# What detailed balance fixes in cluster emission

**Student:** My cluster captures monomers at a rate $4\pi RDc$. For emission I was going to choose an attempt frequency and a barrier of my own. Why shouldn't I?

**Lecturer:** Because the capture rate and the binding free energy already determine the emission rate. Here are the premises.

1. The smaller cluster $A_0$ is immobile. A monomer with diffusion coefficient $D$ binds as soon as it reaches the distance $R$, which gives the product $A_1$. Outside $R$ there is no interaction.
2. Free monomers occupy sites of volume $v$ each, at most one per site, and don't interact otherwise. Their concentration is $c$.
3. The temperature $T$ is fixed, and the microscopic dynamics obeys detailed balance in equilibrium.
4. $A_1$ is internally equilibrated, and its emission rate $e$ does not depend on $c$.

Both rates count completed passages. A capture brings a monomer in from far away, and an emission takes one far away. "Far" means beyond a sphere of radius $L$ around the cluster. The system volume $V$ goes to infinity first, and $L$ afterwards.

**Student:** Then show me that your capture rate counts such passages.

**Lecturer:** In the steady state the concentration $n(r)$ of monomers arriving from afar obeys Laplace's equation, with $n(R)=0$ and $n\to c$ far away. Hence

$$n(r)=c\left(1-\frac{R}{r}\right),\qquad 4\pi r^2D\,\frac{dn}{dr}=4\pi RDc .$$

The inward flow is the same through every sphere, so it is the capture rate of $A_0$.

**Student:** And the binding free energy? People mean different things by that.

**Lecturer:** Let $G_0$ and $G_1$ be the free energies of $A_0$ and $A_1$ at fixed positions, and $g$ that of a monomer on one specified site. Define

$$F=G_0+g-G_1 .$$

A positive $F$ favours binding over a monomer on that one site. Vibrations and internal orientations are included in $F$. The choice among the many sites is not, so we count it separately.

Take $M$ free sites and $N$ monomers. Either all $N$ are free, or one is bound and $N-1$ are free. The equilibrium probabilities $P_0$ and $P_1$ of these two situations have the ratio

$$\frac{P_0}{P_1}=\frac{\binom{M}{N}e^{-(G_0+Ng)/kT}}{\binom{M}{N-1}e^{-[G_1+(N-1)g]/kT}}
=\frac{M-N+1}{N}\,e^{-F/kT}.$$

The cluster blocks a finite number of sites, so $Mv/V\to1$ as $V\to\infty$. With $N=cV$,

$$\frac{P_0}{P_1}\to\frac{1-cv}{cv}\,e^{-F/kT}.$$

**Student:** So the concentration is going to end up in your emission rate.

**Lecturer:** Write the balance and see. In equilibrium, captures and emissions are equally frequent:

$$P_0\,4\pi RDc=P_1\,e .$$

Therefore

$$e=4\pi RDc\,\frac{P_0}{P_1}=\frac{4\pi RD}{v}(1-cv)\,e^{-F/kT}.$$

The capture law treats monomers as independent, so this balance is to be used in the dilute limit $cv\to0$. The factor $c$ has cancelled, and the limit gives

$$\boxed{e=\frac{4\pi RD}{v}\,e^{-F/kT}}$$

The units agree: $RD/v$ is a length times an area per time, divided by a volume, which is an inverse time.

**Student:** But a dissolving cluster is out of equilibrium. You used equilibrium to get the rate.

**Lecturer:** I used it to find a number that belongs to $A_1$. By premise 4 that number is the same when the surrounding monomers are too few to balance the emission. What changes out of equilibrium is the pair of populations $P_0$ and $P_1$, not $e$.

**Student:** Shouldn't I multiply by the number of monomers in the cluster? Any of them could leave.

**Lecturer:** No. The states were counted without labels on the monomers, so $e$ is the total rate of the step $A_1\to A_0+\text{monomer}$. An extra factor would violate the balance we have just written. If $m$ monomers are equivalent, each one leaves at the rate $e/m$.

**Student:** I'd be happier with a calculation of the escape itself, without detailed balance between two cluster states.

**Lecturer:** Take a monomer diffusing in a spherical square well of radius $R$. Let its Boltzmann factor $\rho$ be $B$ inside and 1 outside. The mean time $\tau(r)$ to first reach $L$ obeys the backward diffusion equation

$$\frac{D}{r^2\rho}\frac{d}{dr}\left(r^2\rho\,\frac{d\tau}{dr}\right)=-1,\qquad \tau(L)=0,$$

with $\tau$ regular at the centre. One integration gives

$$-D r^2\rho\,\frac{d\tau}{dr}=\int_0^r\rho(s)\,s^2\,ds .$$

A second integration, from the centre to $L$, gives

$$\tau(0)=\frac{R^2}{6D}+\frac1D\int_R^L\frac{BR^3+r^3-R^3}{3r^2}\,dr .$$

The first term is the part from inside the well. It bounds the difference between starting points in the well and does not grow with $B$. For a deep well the starting point is therefore forgotten, and the escape rate is $1/\tau$ to leading order. Letting $B\to\infty$ first and $L\to\infty$ afterwards,

$$\frac{\tau}{B}\to\frac{R^3}{3D}\left(\frac1R-\frac1L\right)\to\frac{R^2}{3D},
\qquad e=\frac{3D}{R^2B}.$$

**Student:** That has no $v$ in it. Your boxed formula does.

**Lecturer:** Then translate $B$ into $F$. The well has the configuration integral $4\pi R^3B/3$, while a free monomer confined to one cell has $v$. Their ratio is

$$e^{F/kT}=\frac{4\pi R^3B}{3v}.$$

Insert this in the boxed formula:

$$\frac{4\pi RD}{v}\cdot\frac{3v}{4\pi R^3B}=\frac{3D}{R^2B}.$$

The two calculations agree. The cell volume cancels because a different choice of $v$ also changes $F$. That is why $v$ and $F$ have to refer to the same monomer sites.

**Student:** One more objection. My kinetic Monte Carlo code puts an emitted monomer at a distance $r_0>R$ and follows its diffusion. Some come straight back.

**Lecturer:** Those returns are not completed emissions. The probability of return from $r$ before reaching $L$ satisfies Laplace's equation, is 1 at $R$ and is 0 at $L$:

$$p(r)=\frac{1/r-1/L}{1/R-1/L}\to\frac Rr .$$

If the code detaches monomers at the rate $q$, completed emissions occur at the rate $q(1-R/r_0)$. Setting this equal to $e$ gives

$$q=\frac{e}{1-R/r_0}.$$

Use $q$ when the code follows the returns, and $e$ when it puts the monomer directly into the distant population.

**Student:** Now give me a number for a boron-interstitial cluster dissolving in silicon.

**Lecturer:** We treat one step of a model cluster at 1200 K:

$$\mathrm{B_3I_2}\rightleftharpoons\mathrm{B_3I}+\mathrm{I},$$

where I is a silicon self-interstitial and plays the monomer. The parameters are assumed, so the result is the model's:

| Assumed parameter | Value |
|---|---|
| capture radius $R$ | 0.5 nm |
| interstitial diffusion coefficient $D$ | 10⁻⁶ cm²/s |
| volume per interstitial site $v$ | 0.02 nm³ |
| binding free energy $F$ | 2.5 eV |

The prefactor $4\pi RD/v$ is 3.14 × 10¹⁰ s⁻¹, and the factor $e^{-F/kT}$ is 3.17 × 10⁻¹¹. Their product is

$e$ = 0.995 s⁻¹,

so the mean time to emission is 1.01 s.

**Student:** Does the cluster dissolve, though? It can capture an interstitial again.

**Lecturer:** Let the surrounding interstitial concentration be held at 10¹¹ cm⁻³. Then $\mathrm{B_3I}$ captures at $4\pi RDc$ = 0.0628 s⁻¹, which is less than $e$. If both clusters are equally numerous, the step therefore runs on balance towards $\mathrm{B_3I}$. With this step alone, the steady fraction in the form $\mathrm{B_3I_2}$ is

$$\frac{4\pi RDc}{4\pi RDc+e}=\frac{cv}{cv+e^{-F/kT}},$$

which is 0.0594. Capture and emission rates would be equal at $c=e^{-F/kT}/v$, or 1.58 × 10¹² cm⁻³.

How high must the interstitial concentration be to keep most of the clusters in the form $\mathrm{B_3I_2}$, and how does that depend on temperature? The figure shows the steady fraction for this step alone against $c$ at three temperatures, with $F$ = 2.5 eV and $v$ = 0.02 nm³ held fixed. Each curve passes one half where the capture and emission rates are equal, and this crossing moves to higher $c$ as the temperature rises.

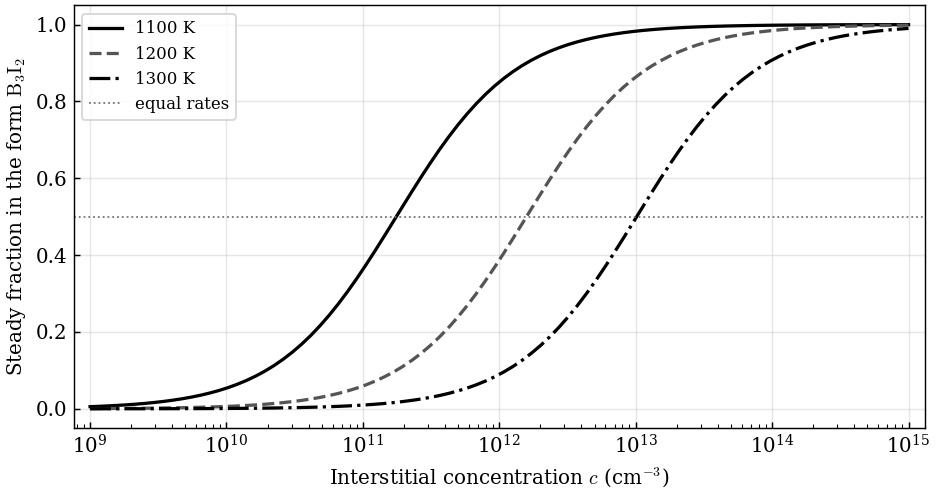

